Dear Marta,

Ten rate constants for tetraethylammonium crossing between water (w) and 1,2-dichloroethane (o) are tabulated below. I made them up for this exercise and rounded them as data are. The problem is to infer from them the two parameters of a constant-field model of the interface, and to find how the errors of the readings enter the answer.

The potential difference is $\Delta\phi=\phi_{\mathrm w}-\phi_{\mathrm o}$, the ion has charge number $z=+1$, and the temperature is 298 K. The constant $k_f$ comes from a run with the ion absent at the organic edge of the interfacial layer, and $k_b$ from a run with the ion absent at the water edge. Both refer to concentrations at the edges of the layer, and both runs of a pair share one value of $\Delta\phi$.

\begin{center}
\begin{tabular}{rrr}
\hline
$\Delta\phi$ / mV & $k_f$ / cm s$^{-1}$ & $k_b$ / cm s$^{-1}$ \\
\hline
$-40$ & 0.120 & 1.86 \\
$0$ & 0.307 & 1.05 \\
$40$ & 0.752 & 0.503 \\
$80$ & 1.45 & 0.214 \\
$120$ & 2.13 & 0.0700 \\
\hline
\end{tabular}
\end{center}

Each rate constant carries an independent relative standard error $s$ of 4\%, rounding included. The potential scale carries an error common to all five settings, with standard deviation $s_c$ of 2 mV. It is independent of the errors in the rate constants.

\textbf{The rate law.} Let the layer extend from $x=0$ at the water edge to $x=d$ at the organic edge, with a uniform diffusion coefficient $D$ and unit activity coefficients. The standard electrochemical potential of the ion is taken to fall linearly across the layer. Its total fall, divided by $RT$, is
\begin{equation}
u=\frac{F(\Delta\phi-\Delta\phi_0)}{RT},\qquad
F\Delta\phi_0=\mu^{\circ}_{\mathrm o}-\mu^{\circ}_{\mathrm w}.
\end{equation}
Positive $u$ thus drives the cation from water into the organic liquid. With the flux $J$ counted positive in that direction, the Nernst--Planck equation reads
\begin{equation}
J=-D\left(\frac{dc}{dx}-\frac{u}{d}\,c\right)
=-D\,e^{ux/d}\,\frac{d}{dx}\left(c\,e^{-ux/d}\right).
\end{equation}
In the steady state $J$ does not depend on $x$. Multiplying by $e^{-ux/d}$ and integrating over the layer, with $\xi=x/d$, gives
\begin{equation}
J\,d\int_0^1 e^{-u\xi}\,d\xi=D\left(c_{\mathrm w}-c_{\mathrm o}e^{-u}\right).
\end{equation}
Comparison with $J=k_fc_{\mathrm w}-k_bc_{\mathrm o}$ yields, with $k_0=D/d$,
\begin{equation}
k_f=\frac{k_0u}{1-e^{-u}}=k_0\,\frac{y\,e^{y}}{\sinh y},\qquad
k_b=k_fe^{-u},\qquad y=\frac{u}{2}.
\end{equation}
At $u=0$ both constants equal $k_0$, by continuity. For large positive $u$ the ratio $k_f/u$ tends to $k_0$, so $k_f$ grows linearly with the potential, with limiting slope $k_0F/RT$.

The apparent transfer coefficient follows by differentiation:
\begin{equation}
\alpha(u)=\frac{d\ln k_f}{du}=\frac1u-\frac{1}{e^u-1}
=\frac{\int_0^1\xi e^{-u\xi}\,d\xi}{\int_0^1e^{-u\xi}\,d\xi}.
\end{equation}
The last form is the mean of $\xi$ under the weight $e^{-u\xi}$. Hence $\alpha$ lies between 0 and 1, and it equals $1/2$ at $u=0$. Its derivative is minus the variance of $\xi$, so $\alpha$ falls as $u$ rises.

\textbf{Inverting the law.} The ratio of the two constants is $k_f/k_b=e^u$, and their difference is $k_f-k_b=k_0u$. Each pair of readings therefore gives both parameters without a fit:
\begin{equation}
L=\ln\frac{k_f}{k_b},\qquad
k_0=\frac{k_f-k_b}{L},\qquad
\Delta\phi_0=\Delta\phi-\frac{RT}{F}\,L .
\end{equation}
The second expression is the logarithmic mean of $k_f$ and $k_b$. It contains no potential, so an error of the potential scale shared by the two runs leaves $k_0$ untouched.

With $RT/F$ equal to 25.7 mV, the five pairs give the values below. The column $\alpha$ is computed from Eq.~(5) with $u=L$, and $g=\sqrt{k_fk_b}$ will serve to test the model.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$\Delta\phi$ / mV & $L$ & $\alpha$ & $k_0$ / cm s$^{-1}$ & $\Delta\phi_0$ / mV & $g$ / cm s$^{-1}$ \\
\hline
$-40$ & $-2.74$ & 0.704 & 0.635 & 30.4 & 0.472 \\
$0$ & $-1.23$ & 0.600 & 0.604 & 31.6 & 0.568 \\
$40$ & $0.402$ & 0.467 & 0.619 & 29.7 & 0.615 \\
$80$ & $1.91$ & 0.350 & 0.646 & 30.9 & 0.557 \\
$120$ & $3.42$ & 0.259 & 0.603 & 32.3 & 0.386 \\
\hline
\end{tabular}
\end{center}

I combine the pairs with equal weights, through the geometric mean of the $k_0$ values and the arithmetic mean of the $\Delta\phi_0$ values:
\begin{equation}
\ln\bar k_0=\frac15\sum_{i=1}^5\ln k_{0,i},\qquad
\overline{\Delta\phi_0}=\frac15\sum_{i=1}^5\Delta\phi_{0,i}.
\end{equation}
In the first sum each $k_{0,i}$ is expressed in the same unit as $\bar k_0$.

\textbf{How the errors carry through.} Let $\epsilon_f$ and $\epsilon_b$ be small errors of $\ln k_f$ and $\ln k_b$. Differentiating the logarithmic mean gives
\begin{equation}
\frac{\partial\ln k_0}{\partial\ln k_f}=\frac{k_f}{k_f-k_b}-\frac1L=1-\alpha,
\qquad
\frac{\partial\ln k_0}{\partial\ln k_b}=\frac1L-\frac{k_b}{k_f-k_b}=\alpha .
\end{equation}
The apparent transfer coefficient is thus also the weight with which an error of $k_b$ enters $k_0$. To first order, and with $\epsilon_c$ the error of the potential scale,
\begin{equation}
\delta\ln k_0=(1-\alpha)\epsilon_f+\alpha\epsilon_b,\qquad
\delta\Delta\phi_0=\epsilon_c-\frac{RT}{F}(\epsilon_f-\epsilon_b).
\end{equation}
For independent errors of equal size $s$, one pair has
\begin{equation}
\mathrm{var}(\ln k_0)=s^2\left[(1-\alpha)^2+\alpha^2\right]
=s^2\left[\frac12+2\left(\alpha-\frac12\right)^2\right].
\end{equation}
This variance is smallest at $u=0$, where it equals $s^2/2$, and it stays below $s^2$ because $0<\alpha<1$. The random part of the error in $\Delta\phi_0$ is $\sqrt2\,sRT/F$ at every potential.

The variances of the means follow by adding the independent contributions. The common error $\epsilon_c$ does not average out:
\begin{equation}
\mathrm{var}(\ln\bar k_0)=\frac{s^2}{25}\sum_{i=1}^5\left[(1-\alpha_i)^2+\alpha_i^2\right],
\qquad
\mathrm{var}(\overline{\Delta\phi_0})=\frac{2s^2}{5}\left(\frac{RT}{F}\right)^2+s_c^2 .
\end{equation}
The two results share the errors of the rate constants, so they also have a covariance,
\begin{equation}
\mathrm{cov}(\ln\bar k_0,\overline{\Delta\phi_0})
=-\frac{s^2}{25}\frac{RT}{F}\sum_{i=1}^5(1-2\alpha_i).
\end{equation}
Since $\alpha(-u)=1-\alpha(u)$, settings placed symmetrically about $\Delta\phi_0$ cancel in this sum. For the present settings the correlation coefficient is $-0.014$.

One more error deserves a formula, because it would violate the premise of a shared potential. Suppose the forward run sits at $\Delta\phi+\delta$ while the return run sits at $\Delta\phi$. Then $\ln k_f$ shifts by $\alpha F\delta/RT$ to first order, and Eq.~(9) gives
\begin{equation}
\delta\ln k_0=\alpha(1-\alpha)\frac{F\delta}{RT},\qquad
\delta\Delta\phi_0=-\alpha\delta .
\end{equation}
Because $\alpha(1-\alpha)\le1/4$, an assumed mismatch of 1 mV moves $k_0$ by at most 0.97\% at this order. I take this mismatch as zero in the error budget.

\textbf{The answer.} The readings give
\begin{equation}
\bar k_0=(0.621\pm0.008)\ \mathrm{cm\,s^{-1}},\qquad
\overline{\Delta\phi_0}=(31.0\pm2.1)\ \mathrm{mV},
\end{equation}
where the uncertainties are one standard deviation. In the second result the random part is 0.65 mV, less than the common error of the potential scale. More pairs of the same quality would reduce the random part but leave the common part in place. All five values of $k_0$, and all five of $\Delta\phi_0$, lie within two single-pair random standard deviations of their means.

The rate constants contain $D$ and $d$ through the ratio $D/d$, so multiplying both by the same factor changes no reading. A separate value of $D$ needs a thickness from elsewhere. For an assumed $d$ of 1.0 nm with an assumed relative standard error of 10\%, independent of the rate data,
\begin{equation}
D=\bar k_0d=(6.2\pm0.6)\ \mu\mathrm{m^2\,s^{-1}},
\qquad
\left(\frac{s_D}{D}\right)^2=\mathrm{var}(\ln\bar k_0)+\left(\frac{s_d}{d}\right)^2 .
\end{equation}
This diffusion coefficient belongs to the model layer with that thickness.

\textbf{Do the readings support the law?} A rival law with a constant transfer coefficient $\beta$ has $k_f=k_0e^{\beta u}$ and $k_b=k_0e^{-(1-\beta)u}$. The geometric means of the two laws are
\begin{equation}
g_{\mathrm{rival}}=k_0e^{(\beta-1/2)u},\qquad
g_{\mathrm{field}}=k_0\,\frac{u/2}{\sinh(u/2)} .
\end{equation}
The rival $g$ is constant or monotonic in the potential, whatever $\beta$ may be. The constant-field $g$ has a maximum at $u=0$ and falls on both sides.

In the table $g$ rises from the first setting to the third and falls from the third to the fifth. Each $\ln g$ has standard error $s/\sqrt2$, so a difference between two settings has standard error $s$. The rise in $\ln g$ is 6.6 times $s$ and the fall is 12 times $s$. A constant $\beta$ cannot produce both changes, and the readings therefore contradict it at that level.

With the inferred parameters, the constant-field law gives $g$ values of 0.460 and 0.393 cm s$^{-1}$ at the first and fifth settings. The readings there give 0.472 and 0.386 cm s$^{-1}$. Both differences are smaller than the relative error $s$ of a single rate constant.

The readings of $g$ rise and fall with the constant-field curve, while the rival law gives a level line for $\beta=1/2$ and a steady fall for $\beta=2/5$. All three curves show $g$ against $\Delta\phi$ at 298 K, with $k_0$ and $\Delta\phi_0$ held at the inferred means of 0.621 cm s$^{-1}$ and 31.0 mV.

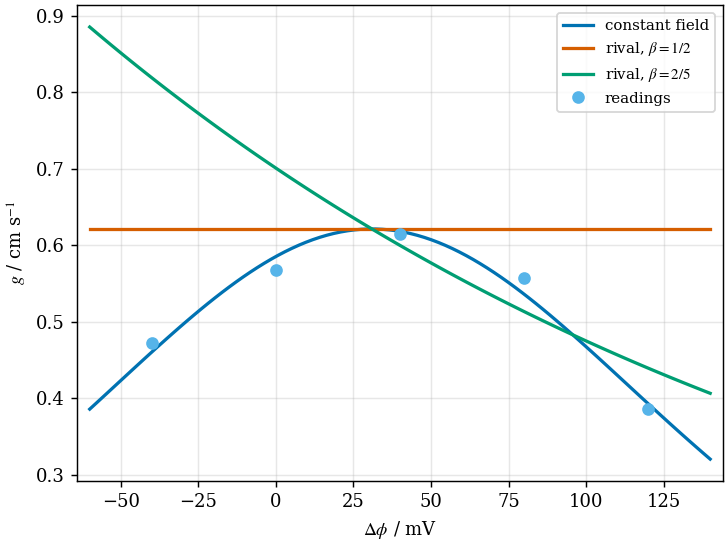

Yours,

Henrik